# Soft-photon exponentiation with a limit on the total radiated energy

In Bhabha scattering, $e^-e^+\to e^-e^+$, the charges change direction and can emit photons. Suppose that an event is accepted when the summed energy $W$ of all emitted photons is at most $\Delta E$. We derive how the accepted cross section depends on $\Delta E$, including any number of low-energy (soft) photons. These are either real, meaning that they leave the collision, or virtual, meaning that they are emitted and reabsorbed. The Feynman rules turn the problem into one of Poisson statistics, and a Laplace transform then imposes the limit on $W$. The outcome is the Yennie–Frautschi–Suura formula.

## 1. Conventions and premises

We set $\hbar=c=1$ and write the fine-structure constant as $\alpha=e^2/4\pi$, with $e>0$. The product of four-vectors is $a\cdot b=a^0b^0-\mathbf a\cdot\mathbf b$. Energies and angles refer to the centre-of-mass frame, where each beam particle has mass $m$ and energy $E$, and the electron is deflected by the angle $\theta$. A photon has four-momentum $k$, and $\omega=|\mathbf k|$.

The four external particles, or legs, have momenta $p_j$ and charges $Q_je$. Put $\eta_j=+1$ for an outgoing leg and $\eta_j=-1$ for an incoming one, and define $q_j=\eta_jQ_j$.

| Leg $j$ | Particle | $Q_j$ | $\eta_j$ | $q_j$ |
|---|---|---|---|---|
| 1 | incoming electron | −1 | −1 | +1 |
| 2 | incoming positron | +1 | −1 | −1 |
| 3 | outgoing electron | −1 | +1 | −1 |
| 4 | outgoing positron | +1 | +1 | +1 |

Charge conservation reads $\sum_jq_j=0$. The kinematic invariants are

$$s=4E^2,\qquad t=-(s-4m^2)\sin^2\frac\theta2,\qquad u=-(s-4m^2)\cos^2\frac\theta2 .$$

The symbol $\sigma$ stands for a cross section per unit solid angle of the outgoing electron, and $\sigma_0$ for its value in lowest order of $\alpha$. The derivation rests on four premises.

1. **Two cutoffs.** A photon is called soft if $\lambda<\omega<\Lambda$. The lower cutoff $\lambda$ applies to real and virtual photons alike and is sent to zero at the end. Virtual photons above $\Lambda$ are included in a hard amplitude $M_\Lambda$, whose cross section is $\sigma_\Lambda$.
2. **Soft approximation.** Soft photons attach to the four legs. In each leg propagator we drop the photon momenta from the numerator and keep the terms linear in them in the denominator. The hard amplitude and the momenta $p_j$ keep their values for elastic scattering.
3. **No soft pairs.** Closed electron loops attached to soft photons, and the production of additional pairs, are left out.
4. **Ordering of scales.** We take $\lambda<\Delta E\le\Lambda\ll E$ and a wide angle, so that $s$, $|t|$ and $|u|$ are of the same order. Since $\Delta E\le\Lambda$, an accepted event contains no real photon above $\Lambda$.

## 2. Emission amplitudes factorise

### One photon

Let an outgoing electron of final momentum $p$ and spinor $\bar u(p)$ emit a photon. The Feynman rules insert a vertex $-ieQ\gamma^\mu$, where $\gamma^\mu$ are the Dirac matrices, and a propagator of momentum $p+k$. Premise 2 gives

$$\bar u(p)\,(-ieQ\gamma^\mu)\,\frac{i[\gamma\cdot(p+k)+m]}{(p+k)^2-m^2+i0}\;\longrightarrow\;\bar u(p)\,\frac{eQ\,p^\mu}{p\cdot k+i0}.$$

Here $i0$ is a positive imaginary infinitesimal that fixes how poles are passed. We used $\bar u\gamma^\mu(\gamma\cdot p+m)=2p^\mu\bar u$, which follows from the anticommutation rule of the Dirac matrices and the Dirac equation $\bar u(\gamma\cdot p-m)=0$. The spinor is unchanged, so the emission multiplies the hard amplitude by a factor independent of spin.

On an incoming leg the propagator carries $p-k$, and the denominator becomes $-p\cdot k+i0$. By charge conjugation, positron legs give the same factors with $Q=+1$. Adding the four legs, a photon of polarisation $\epsilon$ multiplies the amplitude by $e\,\epsilon^*\cdot J(k)$, where

$$J^\mu(k)=\sum_j\frac{q_j\,p_j^\mu}{p_j\cdot k+i\eta_j0}. \tag{1}$$

This current is conserved: $k\cdot J=\sum_jq_j=0$.

### Any number of photons

Let one leg emit $n$ photons, and put $a_r=\eta\,p\cdot k_r+i0$ for photon $r$. Moving inward from the free end of the leg, the propagators have the denominators $a_1$, $a_1+a_2$, and so on. All orders of emission must be added, and

$$\sum_{\text{orders}}\frac{1}{a_1(a_1+a_2)\cdots(a_1+\dots+a_n)}=\frac1{a_1a_2\cdots a_n}. \tag{2}$$

The proof is by induction from $n=1$. The last denominator is common to all terms. Group the terms by the innermost photon $r$. By the identity for $n-1$ photons, the other denominators of that group sum to $a_r/(a_1\cdots a_n)$. Summing over $r$ cancels the common denominator.

Each photon therefore contributes its own factor, whatever else the leg emits. Distributing the photons over the four legs in all possible ways gives

$$M_n=M_\Lambda\prod_{r=1}^n e\,\epsilon_r^*\cdot J(k_r). \tag{3}$$

## 3. The radiation strength $A$

For a real photon, $k\cdot J=0$ makes $J^0$ equal to the component of $\mathbf J$ along $\mathbf k$. The sum of $|\epsilon^*\cdot J|^2$ over the two transverse polarisations is then $|\mathbf J_\perp|^2=-J\cdot J^*$. Multiplying by the photon phase space gives the weight of one photon in the cross section:

$$dN=e^2\,(-J\cdot J^*)\,\frac{d^3k}{(2\pi)^3\,2\omega}. \tag{4}$$

At fixed direction $J$ scales as $1/\omega$, while $d^3k=\omega^2d\omega\,d\Omega$. Integration over directions therefore leaves

$$dN=A\,\frac{d\omega}{\omega},\qquad N=\int_\lambda^\Lambda A\,\frac{d\omega}{\omega}=A\ln\frac\Lambda\lambda . \tag{5}$$

The dimensionless number $A$ is positive at wide angle, being the integral of a square that does not vanish identically. Write $k=\omega\hat k$, and insert (1) and $e^2=4\pi\alpha$ into (4):

$$A=-\frac\alpha\pi\sum_{j,l}q_jq_l\,I_{jl},\qquad I_{jl}=\int\frac{d\Omega}{4\pi}\,\frac{p_j\cdot p_l}{(p_j\cdot\hat k)(p_l\cdot\hat k)}.$$

To evaluate $I_{jl}$, combine the denominators with $1/(ab)=\int_0^1dx\,[xa+(1-x)b]^{-2}$ and set $K=xp_j+(1-x)p_l$. With the polar axis along $\mathbf K$, and $\xi$ the cosine of the polar angle, the angular integral is

$$\frac{1}{2}\int_{-1}^1\frac{d\xi}{(K^0-|\mathbf K|\xi)^2}=\frac1{K\cdot K}.$$

Define $\chi\ge0$ by $p_j\cdot p_l=m^2\cosh\chi$. Then $K\cdot K=m^2[1+2x(1-x)(\cosh\chi-1)]$, and the substitution $y=2x-1$ gives

$$I_{jl}=\int_0^1\frac{\cosh\chi\;dy}{\cosh^2(\chi/2)-y^2\sinh^2(\chi/2)}=\chi\coth\chi .$$

For $j=l$ we have $\chi=0$ and $I_{jj}=1$. The six pairs of different legs fall into three classes.

| Pairs | $q_jq_l$ | $\cosh\chi$ | Name of $I_{jl}$ |
|---|---|---|---|
| 1 and 2; 3 and 4 | −1 | $s/(2m^2)-1$ | $I_s$ |
| 1 and 3; 2 and 4 | −1 | $1-t/(2m^2)$ | $I_t$ |
| 1 and 4; 2 and 3 | +1 | $1-u/(2m^2)$ | $I_u$ |

Each pair occurs twice in the double sum, and there are four diagonal terms. Hence

$$A=\frac{4\alpha}{\pi}\,\bigl(I_s+I_t-I_u-1\bigr). \tag{6}$$

When $s$, $|t|$ and $|u|$ are all much larger than $m^2$, $\chi\coth\chi$ approaches $\ln(2\cosh\chi)$. With $t/u=\tan^2(\theta/2)$, equation (6) becomes

$$A\simeq\frac{4\alpha}{\pi}\left[\ln\frac{s}{m^2}-1+2\ln\tan\frac\theta2\right]. \tag{7}$$

The weight $N$ in (5) grows without bound as $\lambda\to0$. This is the infrared divergence of real emission.

## 4. Virtual photons

Absorbing a photon of momentum $k$ gives the same factor as emitting one of momentum $-k$. One soft virtual photon is therefore described by $eJ^\mu(k)$ and $eJ^\nu(-k)$, joined by the photon propagator $-ig_{\mu\nu}/(k^2+i0)$ in Feynman gauge, with $g_{\mu\nu}$ the metric. Equation (1) shows that $J(-k)=-J(k)^*$, so the amplitude is multiplied by

$$V=\frac{ie^2}{2}\int\frac{d^4k}{(2\pi)^4}\,\frac{J\cdot J^*}{k^2+i0}.$$

The integral runs over all $k^0$ and over $\lambda<\omega<\Lambda$. The factor $1/2$ removes the double counting from exchanging the two ends of the photon line. Terms with both ends on the same leg supply the soft part of that leg's normalisation.

By (2), $n$ virtual photons give $V^n/n!$, where $n!$ removes the relabellings of the photon lines. The sum over $n$ is $e^V$, and it multiplies each amplitude (3). The cross section thus acquires the factor $|e^V|^2=e^{2\,\mathrm{Re}\,V}$.

To find the real part, use

$$\frac1{k^2+i0}=\mathrm{PV}\frac1{k^2}-i\pi\,\delta_{\mathrm D}(k^2),$$

where PV is the principal value and $\delta_{\mathrm D}$ the Dirac delta function. Since $J\cdot J^*$ is real, the principal value contributes an imaginary part to $V$. This is a phase, which drops out of $|e^V|^2$. The delta function selects $k^0=\pm\omega$, each with weight $1/(2\omega)$. The two contributions are equal because $J\cdot J^*$ is even under $k\to-k$. Comparing with (4),

$$2\,\mathrm{Re}\,V=e^2\int\frac{d^3k}{(2\pi)^3\,2\omega}\,J\cdot J^*=-N. \tag{8}$$

Soft virtual photons multiply the cross section by $e^{-N}=(\lambda/\Lambda)^A$, with the same $N$ that governs real emission.

## 5. The sum under the energy limit

Square (3), include (8), and divide by $n!$ because the real photons are identical. The cross section for $n$ real soft photons is $\sigma_\Lambda e^{-N}N^n/n!$. The photon number is thus Poisson distributed with mean $N$, and the photon energies are independent draws from the distribution proportional to $1/\omega$.

The accepted cross section is $\sigma=\sigma_\Lambda P$, where $P$ is the probability that $W\le\Delta E$:

$$P=e^{-N}\sum_{n=0}^\infty\frac{A^n}{n!}\int_\lambda^\Lambda\frac{d\omega_1}{\omega_1}\cdots\int_\lambda^\Lambda\frac{d\omega_n}{\omega_n}\;\Theta\Bigl(\Delta E-\sum_{r=1}^n\omega_r\Bigr).$$

The unit step function $\Theta$ couples the $n$ integrals. To separate them, consider the probability density $f(W)$ and its Laplace transform $\tilde f(z)$, which is the average of $e^{-zW}$ for $z>0$. Because $e^{-zW}$ is the product of the factors $e^{-z\omega_r}$, the series sums to an exponential:

$$\tilde f(z)=e^{-N}\sum_{n=0}^\infty\frac1{n!}\left[A\int_\lambda^\Lambda e^{-z\omega}\frac{d\omega}\omega\right]^n=\exp\left[-A\int_\lambda^\Lambda\frac{1-e^{-z\omega}}{\omega}\,d\omega\right]. \tag{9}$$

In the last numerator, the 1 comes from virtual photons and the exponential from real ones. The integrand tends to $z$ as $\omega\to0$, so the limit $\lambda\to0$ is finite. The infrared divergences have cancelled to all orders in $A$, and we now set $\lambda=0$.

The remaining integral is given by the standard identity

$$\int_0^\Lambda\frac{1-e^{-z\omega}}\omega\,d\omega=\gamma_E+\ln(z\Lambda)+E_1(z\Lambda),\qquad E_1(z\Lambda)=\int_\Lambda^\infty e^{-z\omega}\frac{d\omega}\omega ,$$

where $\gamma_E$ = 0.5772 is Euler's constant and $E_1$ is the exponential integral. Therefore

$$\tilde f(z)=e^{-\gamma_EA}\,(z\Lambda)^{-A}\,\exp[-A\,E_1(z\Lambda)]. \tag{10}$$

Expand the last factor in powers of $E_1$. By its definition, $E_1(z\Lambda)$ is the Laplace transform of a function that vanishes below $\Lambda$. A product of transforms corresponds to a convolution, so the term containing $E_1^n$ vanishes for $W<n\Lambda$. For $W<\Lambda$ we may therefore replace the last factor by 1.

The definition of the gamma function gives $\int_0^\infty W^{A-1}e^{-zW}dW=\Gamma(A)\,z^{-A}$, which inverts what is left:

$$f(W)=\frac{e^{-\gamma_EA}}{\Gamma(A)}\,\frac{W^{A-1}}{\Lambda^A},\qquad 0<W<\Lambda . \tag{11}$$

Integrating from 0 to $\Delta E$ and using $A\,\Gamma(A)=\Gamma(1+A)$,

$$P=F(A)\left(\frac{\Delta E}{\Lambda}\right)^A,\qquad F(A)=\frac{e^{-\gamma_EA}}{\Gamma(1+A)}. \tag{12}$$

## 6. Removing the upper cutoff

Lowering $\Lambda$ to $\Lambda'$ moves the virtual photons between these energies into the hard amplitude. By (8), $\sigma_{\Lambda'}=\sigma_\Lambda(\Lambda'/\Lambda)^A$. The product $\sigma_\Lambda\Lambda^{-A}$ is thus independent of $\Lambda$, and we can define

$$e^{\delta_{\text{finite}}}=\frac{\sigma_\Lambda}{\sigma_0}\left(\frac E\Lambda\right)^A .$$

The quantity $\delta_{\text{finite}}$ depends on $s$, $\theta$ and $m$, and is independent of $\lambda$, $\Lambda$ and $\Delta E$. Its expansion starts at order $\alpha$, as do those of $A$ and $\sigma_\Lambda/\sigma_0-1$. Using $E$ as the reference energy is a convention: replacing it by $E'$ adds $A\ln(E'/E)$ to $\delta_{\text{finite}}$.

Inserting this definition and (12) into $\sigma=\sigma_\Lambda P$ gives, under premises 1 to 4, the **Yennie–Frautschi–Suura formula**

$$\boxed{\;\sigma(\Delta E)=\sigma_0\,e^{\delta_{\text{finite}}}\left(\frac{\Delta E}{E}\right)^A\frac{e^{-\gamma_EA}}{\Gamma(1+A)}\;} \tag{13}$$

The value of $\delta_{\text{finite}}$ is a property of the hard amplitude, which the premises leave unspecified. It cancels from the ratio of cross sections for two energy limits at the same $s$ and $\theta$. Since $A>0$, $\sigma$ tends to zero with $\Delta E$: scattering with no radiated energy has zero cross section.

## 7. Consequences

### The energy-loss spectrum

Differentiate (13) with respect to the limit and divide by $\sigma(\Delta E)$. The normalised distribution of the radiated energy among accepted events is

$$\frac1{\sigma(\Delta E)}\frac{d\sigma}{dW}=\frac{A\,W^{A-1}}{(\Delta E)^A},\qquad 0<W\le\Delta E . \tag{14}$$

For $A<1$ it diverges at $W=0$, but its integral from 0 to $W$ is the finite quantity $(W/\Delta E)^A$. The median loss is therefore $2^{-1/A}\Delta E$. Multiplying (14) by $W$ and integrating gives the mean loss $A\,\Delta E/(1+A)$.

### The constraint factor

Suppose instead that each photon separately must lie below $\Delta E$. The mean number of photons between $\Delta E$ and $\Lambda$ is $A\ln(\Lambda/\Delta E)$, so the Poisson probability of finding none is $(\Delta E/\Lambda)^A$. This is (12) without $F$. Hence $F(A)$ is the conditional probability that the sum of the energies passes the limit, given that each photon does, and it cannot exceed 1.

For $A<1$ the series

$$\ln\Gamma(1+A)=-\gamma_EA+\sum_{n\ge2}\frac{\zeta(n)}{n}(-A)^n$$

converges, where $\zeta$ is the Riemann zeta function and $\zeta(2)=\pi^2/6$. The linear term cancels in $\ln F$, leaving

$$F(A)=1-\frac{1}{2}\,\zeta(2)\,A^2+\frac{1}{3}\,\zeta(3)\,A^3+O(A^4). \tag{15}$$

The correction starts at $A^2$ because it takes at least two photons, each below the limit, to exceed it together. With $x_r=\omega_r/\Delta E$, the mean number of such pairs is

$$\frac{A^2}2\int_0^1\frac{dx_1}{x_1}\int_{1-x_1}^1\frac{dx_2}{x_2}=-\frac{A^2}2\int_0^1\frac{\ln(1-x_1)}{x_1}\,dx_1=\frac{\zeta(2)}{2}A^2,$$

which reproduces the second-order term of (15).

## 8. Numerical illustration

Take Bhabha scattering at $\sqrt s$ = 10.6 GeV and $\theta$ = 60°. The beam energy is $E$ = 5.30 GeV, the electron mass is $m$ = 0.511 MeV, and $1/\alpha$ = 137.036.

The angular integrals are $I_s$ = 19.88, $I_t$ = 18.49 and $I_u$ = 19.59. Equation (6) gives $A$ = 0.1652, and the high-energy form (7) gives 0.1652.

The constraint factor is $F(A)$ = 0.9794, while (15) cut off after the $A^2$ term gives 0.9776. Limiting the total energy therefore rejects 2.06% of the events that a limit on each photon would accept.

The table lists $\sigma/(\sigma_0e^{\delta_{\text{finite}}})$ for three energy limits. The second column is the expansion of this ratio to first order in $A$, the third applies the limit to each photon, and the last is the result (13).

| $\Delta E$ (MeV) | $1+A\ln(\Delta E/E)$ | $(\Delta E/E)^A$ | $F(A)\,(\Delta E/E)^A$ |
|---|---|---|---|
| 1 | -0.417 | 0.242 | 0.237 |
| 10 | -0.036 | 0.355 | 0.347 |
| 100 | 0.344 | 0.519 | 0.508 |

The first-order expression turns negative below $\Delta E=Ee^{-1/A}$ = 12.5 MeV, so in the first two rows it cannot represent a cross section. The summed result is positive in all three rows.

The plot below shows the three expressions of the table as functions of $\Delta E$ on a logarithmic axis, at fixed $\sqrt s$ = 10.6 GeV and $\theta$ = 60°, where $A$ = 0.1652. The first-order expression is a straight line that crosses zero at 12.5 MeV, while the summed result (13) stays positive and departs further from that line as the limit is tightened. Limiting the total energy instead of each photon lowers the curve by only 2.06%, the same fraction at every $\Delta E$.

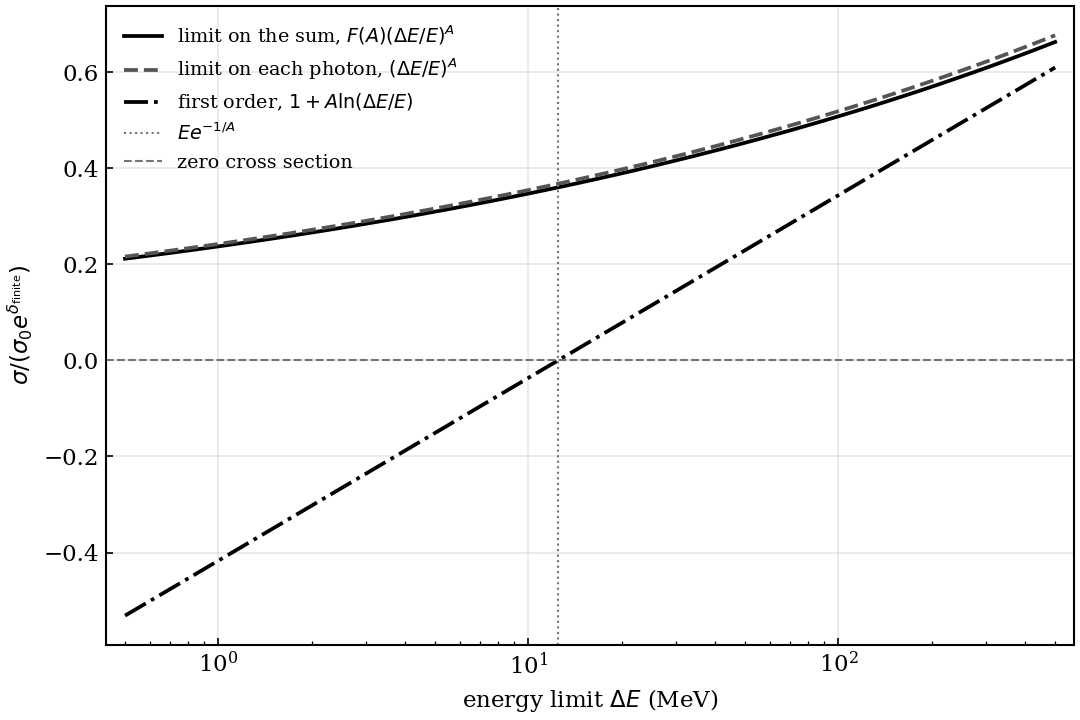

Widening the limit from 10 MeV to 100 MeV multiplies the accepted cross section by 1.46, independently of $\sigma_0$ and $\delta_{\text{finite}}$. Among the events accepted with the limit of 100 MeV, the spectrum (14) gives a mean radiated energy of 14.2 MeV, and half of these events radiate less than 1.51 MeV.